**Question: How do I get the 2+/0 level of the oxygen vacancy in ZnO from two formation energies?**

I am modelling a thin-film transistor with a ZnO channel. For the oxygen vacancy I have the formation energies of the charge states 2+ and 0, both with the Fermi level at the valence-band edge. Going from Zn-rich to O-rich conditions shifts both energies. Does the charge transition level shift too? And does the vacancy give electrons to the channel when the Fermi level is close to the conduction band?

---

**Answer**

The level is the crossing point of two straight lines. A change of the atomic chemical potentials lifts both lines equally, so the crossing keeps its Fermi level. The five problems below build this up and end with your vacancy.

**Conventions.** The charge state $q$ is an integer, and $q=+2$ means that two electrons have been removed from the neutral defect. The Fermi level $E_F$ is measured from the valence-band edge, which lies at $E_V$ on the scale of the total energies. Each charge state has its own relaxed geometry, so the levels are thermodynamic ones.

## Problem 1: the formation energy as a line

A cell with the defect in charge state $q$ has total energy $E_{\rm tot}(q)$, corrected for its finite size. The same cell without the defect has energy $E_{\rm bulk}$. Making the defect adds $n_i$ atoms of species $i$ (negative if removed), exchanged with reservoirs at chemical potentials $\mu_i$. Find the formation energy as a function of $E_F$.

**Solution.** Compare the energy after and before the defect is made. The added atoms take $\sum_i n_i\mu_i$ out of the reservoirs, which is subtracted. The $q$ removed electrons go to a reservoir at energy $E_V+E_F$, which adds $q(E_V+E_F)$. Hence

$$E_f(q;E_F)=E_{\rm tot}(q)-E_{\rm bulk}-\sum_i n_i\mu_i+q\,(E_V+E_F).$$

At fixed $\mu_i$ this is a line of slope $q$:

$$E_f(q;E_F)=E_f(q;0)+q\,E_F .$$

For the oxygen vacancy $n_{\rm O}=-1$, so the chemical potential enters as $+\mu_{\rm O}$ in every charge state.

## Problem 2: the crossing

Find the Fermi level $\varepsilon(q/q')$ at which two different charge states $q$ and $q'$ of the same defect have equal formation energy. Show that it does not depend on the $\mu_i$.

**Solution.** Equality of the two lines reads

$$E_f(q;0)+q\,\varepsilon=E_f(q';0)+q'\varepsilon .$$

Collecting the terms in $\varepsilon$ gives

$$\boxed{\;\varepsilon(q/q')=\frac{E_f(q;0)-E_f(q';0)}{q'-q}\;}$$

Now insert the formation energies of Problem 1, both at the same chemical potentials. The two charge states contain the same atoms, so $E_{\rm bulk}$ and $\sum_i n_i\mu_i$ cancel in the numerator:

$$\varepsilon(q/q')=\frac{E_{\rm tot}(q)-E_{\rm tot}(q')}{q'-q}-E_V .$$

No $\mu_i$ is left.

## Problem 3: what happens on either side

The vacancies are now frozen in place and exchange electrons with the reservoir at temperature $T$. Charge state $q$ has degeneracy $g_q$, and the vibrational free energy is taken as equal in all charge states. Find the ratio of the populations $N_q/N_{q'}$. Then find how far $E_F$ must move to take the 2+ fraction from 9/10 to 1/10, if 2+ and 0 are the two available states and $g_{2+}=g_0=1$.

**Solution.** The Gibbs weight of a charge state is $g_q\exp[-E_f(q;E_F)/k_BT]$, up to a common factor. From Problem 2, $E_f(q;0)-E_f(q';0)=(q'-q)\,\varepsilon(q/q')$, so

$$E_f(q;E_F)-E_f(q';E_F)=(q-q')\,[E_F-\varepsilon(q/q')],$$

$$\frac{N_q}{N_{q'}}=\frac{g_q}{g_{q'}}\exp\!\left[-\frac{(q-q')(E_F-\varepsilon(q/q'))}{k_BT}\right].$$

The more positive state has the lower formation energy below the level, and the less positive state has it above. For 2+ and 0 the 2+ fraction is

$$f=\frac{1}{1+\exp[2(E_F-\varepsilon)/k_BT]} .$$

It equals 9/10 at $E_F-\varepsilon=-\tfrac12k_BT\ln 9$ and 1/10 at $+\tfrac12k_BT\ln 9$. The Fermi level therefore moves by $k_BT\ln 9$.

## Problem 4: may the + state be skipped?

The crossing of 2+ and 0 marks a change of the stable state if the + state is not lower there. Find the condition.

**Solution.** The boxed formula gives three levels:

$$\varepsilon(2{+}/{+})=E_f(+;0)-E_f(2{+};0),\qquad \varepsilon({+}/0)=E_f(0;0)-E_f(+;0),$$

$$\varepsilon(2{+}/0)=\frac{E_f(0;0)-E_f(2{+};0)}{2}=\frac{\varepsilon(2{+}/{+})+\varepsilon({+}/0)}{2}.$$

Define $U=\varepsilon({+}/0)-\varepsilon(2{+}/{+})$. The height of the + line above the other two is

$$E_f(+;E_F)-E_f(2{+};E_F)=\varepsilon(2{+}/{+})-E_F,$$

$$E_f(+;E_F)-E_f(0;E_F)=E_F-\varepsilon({+}/0).$$

For $E_F\le\varepsilon(2{+}/0)$ the first height is at least $-U/2$. For $E_F\ge\varepsilon(2{+}/0)$ the second is at least $-U/2$. Both equal $-U/2$ at the crossing.

If $U<0$, the + state thus lies at least $|U|/2$ above the stable state at every Fermi level. The stable charge then changes directly from 2+ to 0 at $\varepsilon(2{+}/0)$. If $U>0$, the + state is the lowest of the three at the crossing, and the stable charge changes in two steps.

## Problem 5: the oxygen vacancy in ZnO

Take these assumed formation energies for Zn-rich conditions, with the Fermi level at the valence-band edge:

- 2+ state: −3.4 eV
- + state: −0.6 eV
- neutral state: 1.0 eV

O-rich conditions raise $\mu_{\rm O}$ by an assumed 3.6 eV. The band gap is 3.44 eV (compiled value, Miglio 2020), and the model uses this gap and the formation energies unchanged at the working temperature of 300 K. The degeneracies are assumed to be 1, 2 and 1 for 2+, + and 0.

Find (a) the 2+/0 level under both conditions, (b) the mean charge of the vacancy when the Fermi level is 0.1 eV below the conduction-band edge, and (c) the Fermi level at which the 2+ vacancy costs no energy to form.

**Solution (a).** With $q=2$ and $q'=0$ the denominator is $-2$:

$$\varepsilon(2{+}/0)=\frac{E_f(2{+};0)-E_f(0;0)}{-2}.$$

| Quantity (eV) | Zn-rich | O-rich |
|---|---|---|
| $E_f(2{+};0)$ | −3.4 | 0.200 |
| $E_f(0;0)$ | 1.0 | 4.60 |
| $\varepsilon(2{+}/0)$ | 2.20 | 2.20 |

The formation energy at the crossing equals that of the neutral state, so it rises with $\mu_{\rm O}$, while the crossing stays at the same Fermi level. The level lies 1.24 eV below the conduction-band edge.

The Fermi level $E_F$ runs across the band gap in the plot of the 2+ and neutral formation energies, with $\mu_{\rm O}$ held fixed at its Zn-rich or O-rich value. Both O-rich lines lie 3.6 eV above their Zn-rich counterparts, and each pair crosses at the same Fermi level, 2.20 eV.

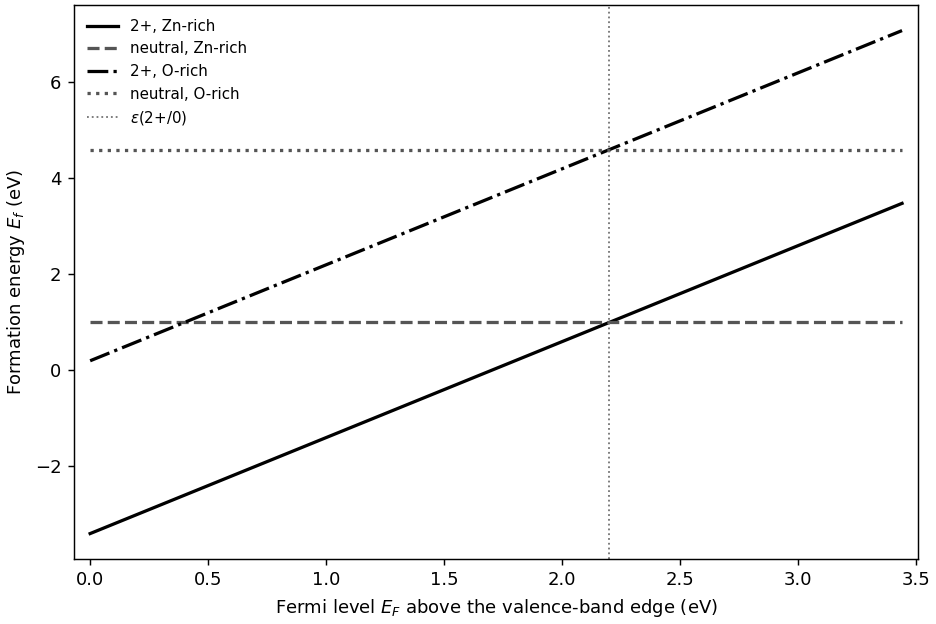

The + state gives $\varepsilon(2{+}/{+})=$ 2.80 eV and $\varepsilon({+}/0)=$ 1.60 eV, so $U=$ −1.20 eV. This is negative, and by Problem 4 the stable charge changes directly from 2+ to 0. At the crossing the + state has a population of 1.67 × 10⁻¹⁰ relative to the neutral one. The Fermi-level width found in Problem 3 is 56.8 meV.

**Solution (b).** The Fermi level is at 3.34 eV, above the 2+/0 level, so the neutral state is stable. With all three charge states weighted as in Problem 3, the mean charge in units of the elementary charge is

$$\langle q\rangle=\frac{w_++2w_{2+}}{1+w_++w_{2+}},$$

$$w_+=2\,e^{-[E_F-\varepsilon(+/0)]/k_BT},\qquad w_{2+}=e^{-2[E_F-\varepsilon(2+/0)]/k_BT}.$$

This gives 1.18 × 10⁻²⁹ electrons released per vacancy on average. In this model the vacancy keeps its two electrons in equilibrium and does not act as a shallow donor for the channel.

**Solution (c).** Setting $E_f(2{+};0)+2E_F=0$ gives $E_F=-E_f(2{+};0)/2$. For Zn-rich conditions this is 1.70 eV, inside the gap and below the 2+/0 level. If acceptors push the Fermi level lower than this, forming 2+ vacancies lowers the energy, and each one releases two electrons that compensate acceptors.

For O-rich conditions the same condition gives −0.100 eV, below the valence-band edge, so the 2+ vacancy costs energy at every Fermi level in the gap. This doping limit depends on the chemical potential because it compares a crystal with a vacancy to one without. The transition level compares two charge states of one vacancy, and there $\mu_{\rm O}$ cancels.